**Why the fit coefficients need no derivative.** Take a closed shell with real canonical orbitals (occupied $i,j$; virtual $a,b$), linearly independent auxiliary functions $P,Q$, and atomic units. The resolution of the identity (RI) in the Coulomb metric $V_{PQ}=(P|Q)$ can be written

$$(ia|jb)=\sum_P\left[C^P_{ia}(P|jb)+(ia|P)C^P_{jb}\right]-\sum_{PQ}C^P_{ia}V_{PQ}C^Q_{jb},\qquad C^P_{ia}=\sum_Q[V^{-1}]_{PQ}(Q|ia).$$

This form is stationary in both coefficient vectors, so their response drops out of any first derivative (superscript $x$).

**Where the factor 2 comes from.** The MP2 correlation energy

$$E=\sum_{iajb}\frac{(ia|jb)\,[2(ia|jb)-(ib|ja)]}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}$$

has $\Gamma_{iajb}=\partial E/\partial(ia|jb)=\Gamma_{jbia}$. This symmetry merges the two three-index terms:

$$\sum_{iajb}\Gamma_{iajb}(ia|jb)^x=\underbrace{2\sum_{iaP}\Gamma^P_{ia}(ia|P)^x}_{T_3}\;\underbrace{-\sum_{PQ}\gamma_{PQ}V^x_{PQ}}_{T_2},$$

$$\Gamma^P_{ia}=\sum_{jb}\Gamma_{iajb}C^P_{jb},\qquad\gamma_{PQ}=\sum_{ia}\Gamma^P_{ia}C^Q_{ia}.$$

Here $(ia|P)^x$ includes orbital changes; orbital-energy derivatives enter $E^x$ separately. Contracting $\Gamma$ one pair $ij$ at a time keeps storage cubic in system size.

**The question.** Model H₂ at $R=$ 1.4 bohr. Each atom $A,B$ carries a normalised s Gaussian $\chi$ of assumed exponent $\alpha=$ 0.4 and a unit-charge auxiliary s Gaussian of assumed exponent $\beta=$ 0.5. How does $E$ respond to changes in the auxiliary functions or the bond length?

**What the densities become.** Symmetry fixes the occupied orbital $g$ and the virtual $u$:

$$gu=\frac{\chi_A^2-\chi_B^2}{2\sqrt{1-S^2}},\qquad S=e^{-\alpha R^2/2}.$$

Unit Gaussian charges with exponents $p,q$ interact as $\operatorname{erf}(\sqrt m R)/R$, where $m=pq/(p+q)$. On-site minus intersite interaction is

$$D(m)=2\sqrt{\frac m\pi}-\frac{\operatorname{erf}(\sqrt mR)}{R}=\frac{2m^{3/2}R^2}{3\sqrt\pi}\left[1-\frac{3mR^2}{10}+O(R^4)\right].$$

With $\mu=2\alpha\beta/(2\alpha+\beta)$,

$$J=(gu|A)=-(gu|B)=\frac{D(\mu)}{2\sqrt{1-S^2}},\qquad U=V_{AA}-V_{AB}=D(\beta/2).$$

Hence $C^A=-C^B=J/U$, the fitted $(gu|gu)$ is $K=2J^2/U$, and

$$E=-\frac{K^2}{2\Delta},\qquad\Gamma=-\frac K\Delta,\qquad T_3=4E\frac{J^x}{J},\qquad T_2=-2E\frac{U^x}{U}.$$

The Hartree–Fock gap $\Delta=h_{uu}-h_{gg}+2(gg|uu)-(gg|gg)-(gu|gu)$, with one-electron Hamiltonian $h$, uses unfitted integrals and so ignores the auxiliary functions.

**Predictions.** Each estimate of $T_3+T_2$ takes the leading small-$R$ order of its ratio to $E<0$.

1. *Rescale both auxiliary functions by $e^x$.* Then $J^x=J$ and $U^x=2U$, so the terms cancel at any $R$.
2. *Tighten them, $x=\ln\beta$.* $K$ falls short of the unfitted integral by the self-repulsion of the fit residual, which vanishes at $\beta=2\alpha$. Since $\beta<2\alpha$, tightening should lower $E$. From $K\propto\mu^3/\beta^{3/2}$ the estimate is $3E(2\alpha-\beta)/(2\alpha+\beta)<0$.
3. *Move them symmetrically apart at fixed nuclei, $x$ being their separation.* Each moves by $dx/2$, and the on-site interaction has zero slope. With primes for $\partial/\partial R$, $J^x/J=D'(\mu)/[2D(\mu)]$ and $U^x=D'(\beta/2)$. The estimate is $-\tfrac65E(\mu-\beta/2)R>0$.
4. *Stretch the bond, $x=R$.* At small $R$, $J\propto R$ and $U\propto R^2$, so the leading terms $\pm4E/R$ cancel. The next order, $K\propto1+\kappa R^2$, leaves $4E\kappa R<0$, because

$$\kappa=\frac\alpha2-\frac{3\mu}5+\frac{3\beta}{20}=\frac{(4\alpha-\beta)^2+4\alpha^2+2\beta^2}{20(2\alpha+\beta)}>0.$$

**Calculation.** The model gives $\Delta=$ 27.8 eV and $E=$ −222 meV. Entries are in meV per unit $x$, with lengths in bohr.

| Change | $T_3$ | $T_2$ | Sum | Estimate |
|---|---|---|---|---|
| Rescale | -887.4 | 887.4 | 0 | 0 |
| Tighten | -730.3 | 605.7 | -124.6 | -153.6 |
| Move apart | -530.7 | 548.4 | 17.6 | 21.5 |
| Stretch | -643.9 | 548.4 | -95.6 | -112.3 |

The predicted signs hold. The second and third sums vanish at $\beta=2\alpha$; at an assumed $\beta=$ 1.2 they reverse sign, becoming 94.7 meV and -31.6 meV/bohr.

The sum $T_3+T_2$ for tightening the auxiliary functions and for moving them apart is plotted against $\beta$, together with the small-$R$ estimates, at fixed $\alpha=$ 0.4 and $R=$ 1.4 bohr. All four curves cross zero at $\beta=2\alpha=$ 0.8, where the fit residual vanishes. On either side the two responses have opposite signs, and each estimate has the sign of its full result.

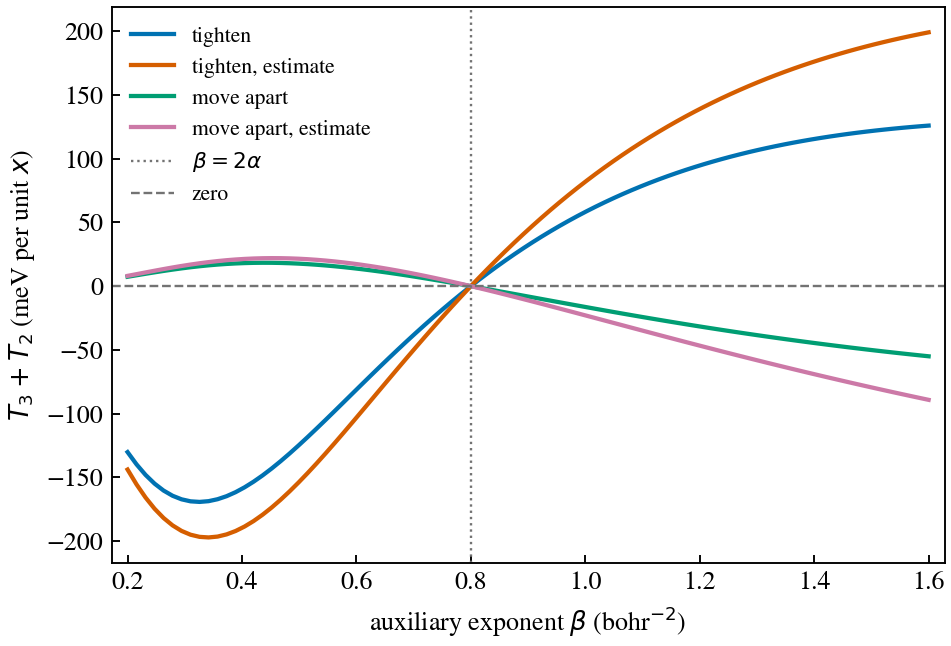

Stretching also narrows the gap, adding $-E\Delta'/\Delta=$ -89.7 meV/bohr for a correlation gradient of -185.3 meV/bohr. Omitting $T_2$ would multiply this gradient by 4.0.